Nitric oxide from a hydrogen-air abatement burner

Problem

A hydrogen-air burner treats the exhaust of a process chamber that is heavily purged with nitrogen. The burnt gas stays at T = 2000 K and p = 10⁵ Pa for a residence time t = 0.5 s. It enters this hot zone free of NO and moves through it without mixing along the flow. Its mole fractions of N₂ and O₂ are x(N₂) = 0.73 and x(O₂) = 0.02, and both are held fixed.

NO forms by three reversible steps:

(1) O + N₂ ⇌ NO + N
(2) N + O₂ ⇌ NO + O
(3) N + OH ⇌ NO + H

The following model parameters are assumed:

Forward rate constants: k₁ = 8 × 10⁵ cm³/(mol s), k₂ = 3.5 × 10¹² cm³/(mol s), k₃ = 4 × 10¹³ cm³/(mol s).
Equilibrium mole fraction of OH: x(OH) = 0.002.
Equilibrium constants:
½ O₂ ⇌ O: K_O = 6.6 × 10⁻⁴
½ N₂ ⇌ N: K_N = 9 × 10⁻¹⁰
½ N₂ + ½ O₂ ⇌ NO: K_NO = 0.02

The standard pressure of these constants equals the burner pressure, so that mole fractions enter them directly. The gas is ideal.

(a) Derive [NO] as a function of time for fast oxidation of N atoms.
(b) Find the NO mole fraction at the end of the residence time.
(c) Find the error caused by treating N oxidation as fast.

Solution

(a) The rate law

Let O, OH and H have their equilibrium concentrations, and let the subscript eq mark equilibrium with the fixed N₂ and O₂. Define

a = [NO]/[NO]eq, n = [N]/[N]eq,
R₁ = k₁[O]eq[N₂],
S = (k₂[O₂] + k₃[OH]eq)[N]eq.

At equilibrium each step runs equally fast in both directions. The reverse rate of step 1 is therefore R₁an, and steps 2 and 3 together have the forward rate Sn and the reverse rate Sa. The balances are

d[NO]/dt = R₁(1 − an) + S(n − a),
d[N]/dt = R₁(1 − an) − S(n − a).

For steady N atoms the second line is zero. With κ = R₁/S this gives

n = (κ + a)/(1 + κa), 1 − an = (1 − a²)/(1 + κa).

The two terms of the NO balance are then equal, and

d[NO]/dt = 2R₁(1 − a²)/(1 + κa).

The factor 2 arises because each net turnover of step 1 yields one NO directly and one more through the oxidation of its N atom.

Fast N oxidation means κa ≪ 1. The denominator then becomes 1, and

da/dt = (1 − a²)/t_c, t_c = [NO]eq/(2R₁).

Integration from a = 0 at t = 0 gives artanh a = t/t_c, or

[NO]/[NO]eq = tanh(2R₁t/[NO]eq).

For t ≪ t_c the hyperbolic tangent equals its argument to first order, so [NO] = 2R₁t.

(b) Numerical result

The total concentration is

c = p/(RT) = 6.01 × 10⁻⁶ mol/cm³.

The equilibrium mole fractions are

x(O)eq = K_O √x(O₂) = 9.33 × 10⁻⁵,
x(NO)eq = K_NO √(x(N₂)x(O₂)) = 0.00242.

Multiplication by c gives

[O]eq = 5.61 × 10⁻¹⁰ mol/cm³,
[N₂] = 4.39 × 10⁻⁶ mol/cm³,
[NO]eq = 1.45 × 10⁻⁸ mol/cm³.

Hence

R₁ = k₁[O]eq[N₂] = 1.97 × 10⁻⁹ mol/(cm³ s),
t_c = [NO]eq/(2R₁) = 3.69 s.

The initial growth rate of the NO mole fraction is 2R₁/c = 656 ppm/s, where ppm denotes a mole fraction in parts per million.

At the end of the residence time t/t_c = 0.136, so

a = tanh(t/t_c) = 0.135,
x(NO) = a x(NO)eq = 326 ppm.

(c) Finite rate of N oxidation

The equilibrium mole fraction of N atoms is x(N)eq = K_N √x(N₂) = 7.69 × 10⁻¹⁰. It gives

S = 4.17 × 10⁻⁹ mol/(cm³ s),
κ = R₁/S = 0.473.

At the end of the residence time κa = 0.0637, which is less than one tenth. The fast-oxidation condition is met here because a is small.

To find the error, keep the denominator 1 + κa and integrate again:

artanh a − (κ/2) ln(1 − a²) = t/t_c.

The numerical root at the same residence time is a = 0.131, or x(NO) = 316 ppm. The tanh formula is therefore high by 3.1 percent.

The error in time is larger closer to equilibrium. For a = ½ the tanh formula gives t = t_c artanh(½) = 2.02 s, whereas the equation with κ gives 2.28 s. With these parameters the model burner thus emits 316 ppm of NO, and the tanh formula gives 326 ppm.

The residence time t is varied in the plot of the NO mole fraction, with T = 2000 K, p = 10⁵ Pa, the gas composition and the rate constants held fixed. The tanh formula and the equation with κ nearly coincide at the burner's residence time of 0.5 s, marked by the vertical line. At longer times the tanh curve runs visibly higher, until both curves approach the equilibrium value of 2420 ppm.

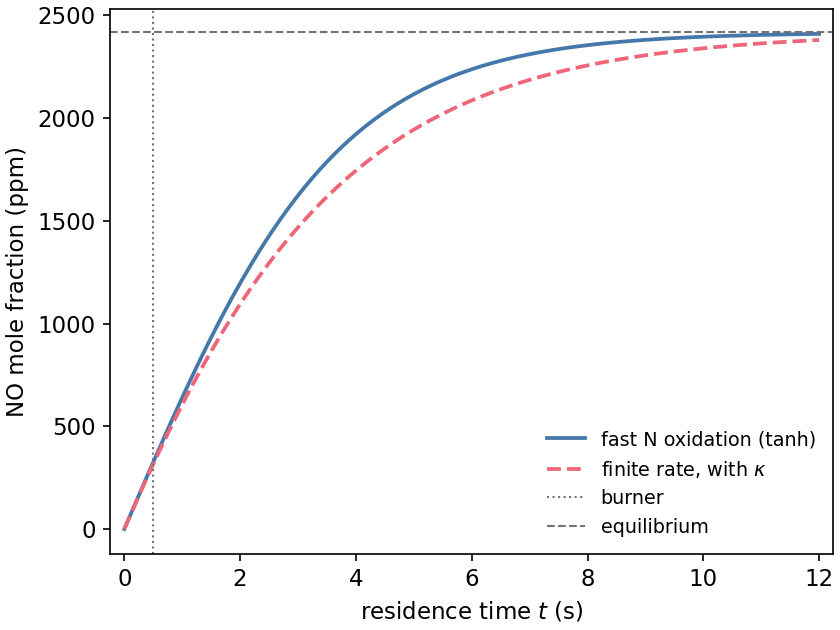

